We compared three fixed step lengths for the steepest-descent relaxation of a six-atom octahedral cluster of model atoms bound by a Morse pair potential. Each step moves the atoms by $\eta$ times the force. Near the minimum, where the energy is harmonic, this multiplies the displacement along a mode of stiffness $\lambda$ by $1-\eta\lambda$. The lowest marker on each dotted line in Figure 1 therefore identifies the best step for that mode, while the highest marker of each colour sets the final convergence rate.

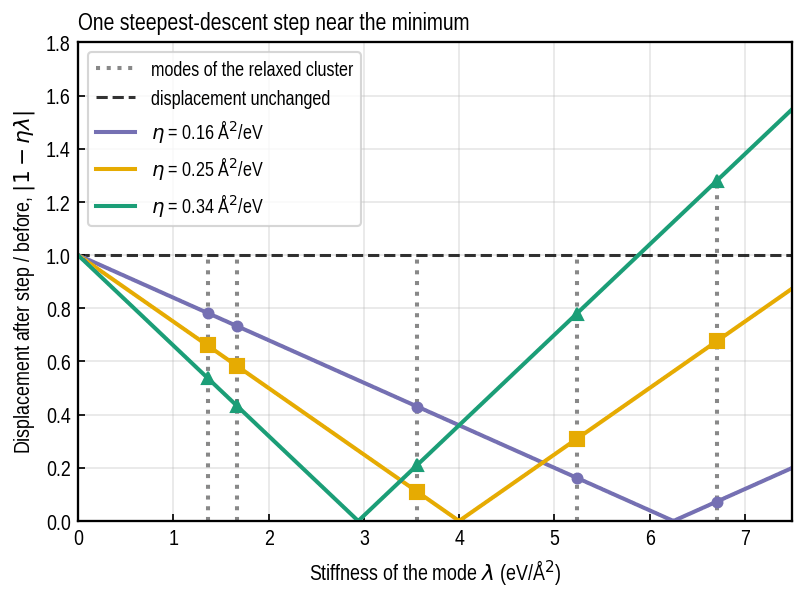

**Figure 1.** Factor by which one steepest-descent step changes the displacement along a mode, for three step lengths $\eta$. Dotted lines mark the stiffnesses $\lambda$ of the relaxed cluster, obtained as eigenvalues of its matrix of second energy derivatives; the 12 vibrational modes fall into five groups. Markers show the factor for each group. Above the dashed line a displacement grows. To the right of its zero, each curve describes a displacement that changes sign at every step.

No step length wins throughout. The long step (teal) damps the two softest groups most strongly and the short step (violet) the two stiffest, while the group between them favours the intermediate step (yellow). Used alone, the long step fails: its rightmost triangle lies near 1.28, so any displacement along the stiffest mode, the symmetric breathing of the octahedron, is amplified. The short step is stable but is held back by the softest modes. In a full relaxation with this step, the largest force fell from $1.012\times10^{-5}$ to $7.92\times10^{-6}$ eV/Å in the last iteration, a ratio that matches the leftmost circle. The intermediate step is the best of the three for repeated use because its two outermost squares are almost level: lengthening the step would lower the left one but raise the right one, which is already the higher.

The ranking changes if steps may be combined. Within the harmonic regime, the factors of successive steps multiply mode by mode, so a short step followed by a long one can be assessed by multiplying the circle and triangle on each dotted line. For the breathing mode the product is about $0.07\times1.28\approx0.09$: the short step removes far more than the long step restores. The largest product belongs to the softest group, $0.78\times0.54\approx0.42$. Two intermediate steps leave $0.68^2\approx0.46$ in their slowest mode. Alternating the slow step with the unstable one should thus converge slightly faster than repeating the best single choice, at the same number of force evaluations. This estimate applies close to the minimum; farther away, anharmonic forces could make the long step unsafe even in alternation.

The run behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
